# A charge in a thin slab: from images to the Rytova–Keldysh potential

**Student:** A charge sits in a film of permittivity $\varepsilon$ and thickness $d$. Surely at large distance $r$ I just write Coulomb's law with $\varepsilon$?

**Lecturer:** Let the images decide. We use SI units. All permittivities are relative, static, isotropic and positive. The film fills $|z|<d/2$, with half-spaces $\varepsilon_1$ above and $\varepsilon_2$ below. The charge $q$ and the field point both lie in the mid-plane $z=0$, a distance $r$ apart, and the potential vanishes at infinity.

## Problem 1: one interface

*A charge $q$ in medium $\varepsilon$ lies a distance $h$ below a plane, with medium $\varepsilon_1$ above. Find the image strength.*

**Solution.**

**Lecturer:** Let $R$ be the distance from the charge and $R'$ the distance from its mirror point. Try

$$\phi_{\rm below}=\frac{q}{4\pi\varepsilon_0\varepsilon}\left(\frac1R+\frac{L_1}{R'}\right),\qquad \phi_{\rm above}=\frac{q}{4\pi\varepsilon_0\varepsilon}\,\frac{1+L_1}{R}.$$

On the plane $R=R'$, so $\phi$ is continuous.

**Student:** You chose the upper strength to make that work. What fixes $L_1$?

**Lecturer:** The normal component of $\mathbf D$. On the plane the normal derivatives of $1/R$ and $1/R'$ are opposite, so continuity requires $\varepsilon(1-L_1)=\varepsilon_1(1+L_1)$, or

$$L_1=\frac{\varepsilon-\varepsilon_1}{\varepsilon+\varepsilon_1}.$$

For $\varepsilon>\varepsilon_1$ the image has the sign of the charge. The lower plane gives $L_2$ with $\varepsilon_2$ in place of $\varepsilon_1$.

## Problem 2: two interfaces

*Find the potential in the mid-plane of the film as an image series.*

**Solution.**

**Student:** Each image spoils the boundary condition on the other plane. You will never finish.

**Lecturer:** The corrections form a convergent series. Reflection in the upper plane sends $z$ to $d-z$, and reflection in the lower plane sends it to $-d-z$. All images therefore sit at $z=\pm nd$. Call their strengths $a_n$ above and $b_n$ below, in units of $q$, with $a_0=b_0=1$ both denoting the one real charge. The upper plane is satisfied if each source at $-nd$ has its partner at $(n+1)d$, and the lower plane likewise:

$$a_{n+1}=L_1b_n,\qquad b_{n+1}=L_2a_n .$$

Hence $a_{2m}=b_{2m}=(L_1L_2)^m$, while $a_{2m+1}=L_1(L_1L_2)^m$ and $b_{2m+1}=L_2(L_1L_2)^m$. Adding the pair at each distance gives

$$\phi(r)=\frac{q}{4\pi\varepsilon_0\varepsilon}\left[\frac1r+\sum_{n=1}^{\infty}\frac{w_n}{\sqrt{r^2+n^2d^2}}\right],$$

$$w_{2m}=2(L_1L_2)^m,\qquad w_{2m+1}=(L_1+L_2)(L_1L_2)^m .$$

Since $|L_1L_2|<1$, the series converges. Both boundary conditions hold, so by the uniqueness theorem this is the potential.

## Problem 3: the thin film

*Let $\varepsilon_1,\varepsilon_2\ll\varepsilon$ and $d\ll r$. Turn the series into an integral.*

**Solution.**

**Student:** Two approximations at once? How do I know they are compatible?

**Lecturer:** Define

$$\kappa=\frac{\varepsilon_1+\varepsilon_2}{2},\qquad r_0=\frac{\varepsilon d}{\varepsilon_1+\varepsilon_2},\qquad \delta=\frac{d}{r_0}=\frac{\varepsilon_1+\varepsilon_2}{\varepsilon}.$$

Taking $d\to0$ at fixed $r$, $r_0$, $\varepsilon_1$ and $\varepsilon_2$ meets both conditions together. Expanding the strengths gives

$$\ln(L_1L_2)=-2\delta+O(\delta^3),\qquad L_1+L_2=2-2\delta+O(\delta^2).$$

To leading order, even and odd images therefore share one law, $w_n\to2e^{-n\delta}=2e^{-nd/r_0}$.

**Student:** But the real charge has weight 1, not 2.

**Lecturer:** That is the half weight which the trapezoidal rule gives to an end point. With $u=nd$ and spacing $d$, the bracket tends to

$$\frac2d\int_0^\infty\frac{e^{-u/r_0}}{\sqrt{r^2+u^2}}\,du .$$

Because $\varepsilon d=2\kappa r_0$,

$$\phi(r)=\frac{q}{4\pi\varepsilon_0\kappa r_0}\int_0^\infty\frac{e^{-u/r_0}}{\sqrt{r^2+u^2}}\,du .$$

The images have merged into a line of charge that fades over the length $r_0$.

## Problem 4: the closed form

*Express the integral by the Struve function $H_0$ and the Bessel function $Y_0$, and find both limits.*

**Solution.**

**Lecturer:** Put $x=r/r_0$ and $u=rv$. The integral becomes

$$K(x)=\int_0^\infty\frac{e^{-xv}}{\sqrt{1+v^2}}\,dv .$$

Differentiating under the integral gives

$$K''+\frac{K'}{x}+K=\int_0^\infty e^{-xv}\sqrt{1+v^2}\,dv-\frac1x\int_0^\infty\frac{v\,e^{-xv}}{\sqrt{1+v^2}}\,dv=\frac1x ,$$

where the last step integrates the first term by parts.

**Student:** And where does Struve come in?

**Lecturer:** Take

$$H_0(x)=\frac2\pi\int_0^{\pi/2}\sin(x\cos\theta)\,d\theta .$$

Inserting it in the same operator leaves the integral of a total derivative:

$$H_0''+\frac{H_0'}{x}+H_0=\frac{2}{\pi x}\Big[\sin\theta\cos(x\cos\theta)\Big]_0^{\pi/2}=\frac{2}{\pi x}.$$

So $\tfrac2\pi K$ and $H_0$ differ by a solution of Bessel's equation:

$$\tfrac2\pi K=H_0+AJ_0+BY_0 .$$

**Student:** Two unknown constants. Now you guess?

**Lecturer:** We look at small $x$. Integrating by parts and setting $s=xv$,

$$K(x)=\int_0^\infty e^{-s}\,\mathrm{arsinh}\frac sx\,ds\;\to\;\int_0^\infty e^{-s}\ln\frac{2s}{x}\,ds=\ln\frac2x-\gamma ,$$

with Euler's constant $\gamma$. In the same limit $H_0\to0$, $J_0\to1$ and $Y_0\to\frac2\pi\left(\ln\frac x2+\gamma\right)$. Matching the logarithm gives $B=-1$, and matching the constant gives $A=0$. Therefore

$$\boxed{\phi(r)=\frac{q}{8\varepsilon_0\kappa r_0}\left[H_0\!\left(\frac r{r_0}\right)-Y_0\!\left(\frac r{r_0}\right)\right]}$$

This is the Rytova–Keldysh potential, under the premises $\varepsilon_1,\varepsilon_2\ll\varepsilon$ and $d\ll r$. Its limits are:

- For $d\ll r\ll r_0$: $\displaystyle\phi\approx\frac{q}{4\pi\varepsilon_0\kappa r_0}\left[\ln\frac{2r_0}{r}-\gamma\right]$.
- For $r\gg r_0$: $K\to1/x$, so $\displaystyle\phi\approx\frac{q}{4\pi\varepsilon_0\kappa r}$.

**Student:** So far away the film's $\varepsilon$ has dropped out. My opening guess used the wrong permittivity.

**Lecturer:** Yes. The far field is set by the mean permittivity of the surroundings.

The closed form is compared with its logarithmic and Coulomb limits by plotting the scaled potential $K=4\pi\varepsilon_0\kappa r_0\phi/q$ against $x=r/r_0$. It follows the logarithm at small $x$ and passes over to $1/x$ at large $x$, staying between the two limits throughout. The logarithm turns negative at $x=$ 1.12, while the closed form remains positive.

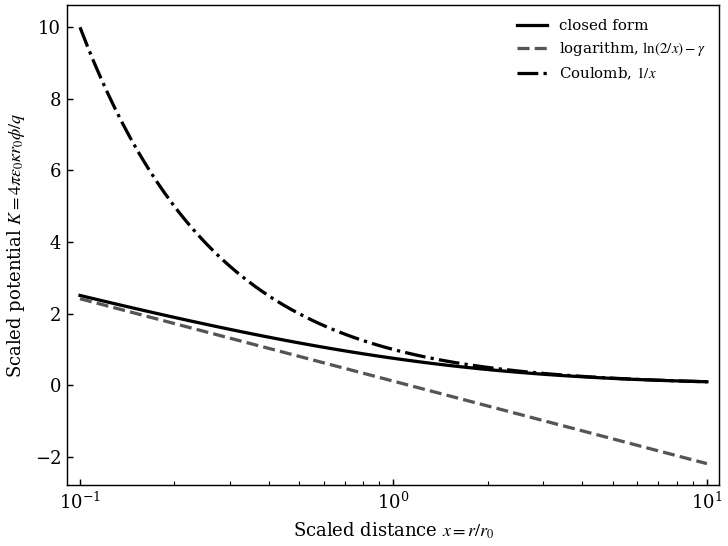

## Problem 5: a WSe₂ monolayer in hBN

*A charge $+e$ sits in the mid-plane of a WSe₂ monolayer between thick hBN layers. Find $r_0$ and the potential at $5a$, $10a$ and $20a$, where $a$ is the in-plane lattice constant. Check the closed form against the image series.*

**Solution.**

**Lecturer:** The compiled lattice constants of 2H-WSe₂ are $a=$ 3.282 Å and $c=$ 12.96 Å (listed by arXiv:1605.07067). The 2H cell holds two layers, so we model the monolayer as a film of thickness $d=c/2=$ 0.648 nm. For the permittivities we assume $\varepsilon=$ 15 in the film and $\varepsilon_1=\varepsilon_2=$ 4 in the hBN, which we treat as two half-spaces. Then $\kappa=$ 4 and

$$r_0=\frac{\varepsilon d}{2\varepsilon_1}=1.22\ \text{nm}.$$

**Student:** Hold on. The ratio $\varepsilon_1/\varepsilon$ is 0.27. You call that much smaller than one?

**Lecturer:** No, and that is why we check. With equal surroundings $L_1=L_2=L=$ 0.579, and the series of Problem 2 needs no thin-film assumption:

$$\phi(r)=\frac{e}{4\pi\varepsilon_0\varepsilon}\left[\frac1r+2\sum_{n=1}^\infty\frac{L^n}{\sqrt{r^2+n^2d^2}}\right].$$

| Distance | $r$ (nm) | Image series (V) | Closed form (V) | Difference (%) |
|---|---|---|---|---|
| $5a$ | 1.64 | 0.1809 | 0.1789 | 1.1 |
| $10a$ | 3.28 | 0.1014 | 0.1009 | 0.50 |
| $20a$ | 6.56 | 0.05342 | 0.05332 | 0.18 |

For this model the two agree within 2 % at all three distances.

**Student:** Then I may use the logarithm at $10a$?

**Lecturer:** No. There $r/r_0=$ 2.70, and the logarithmic formula would even give a negative potential for a positive charge. Its window $d\ll r\ll r_0$ needs a large $r_0/d=\varepsilon/(2\varepsilon_1)$, which here is 1.88. The window is closed.

**Student:** So I take plain Coulomb with the permittivity of hBN?

**Lecturer:** At $10a$ that gives 0.1097 V, above the 0.1009 V of the closed form. The sign of the error follows from Problem 4: since $\sqrt{1+v^2}>1$ for $v>0$, we have $K(x)<1/x$ at every $x>0$. In the closed form, the film lowers the potential below its far-field law at every distance.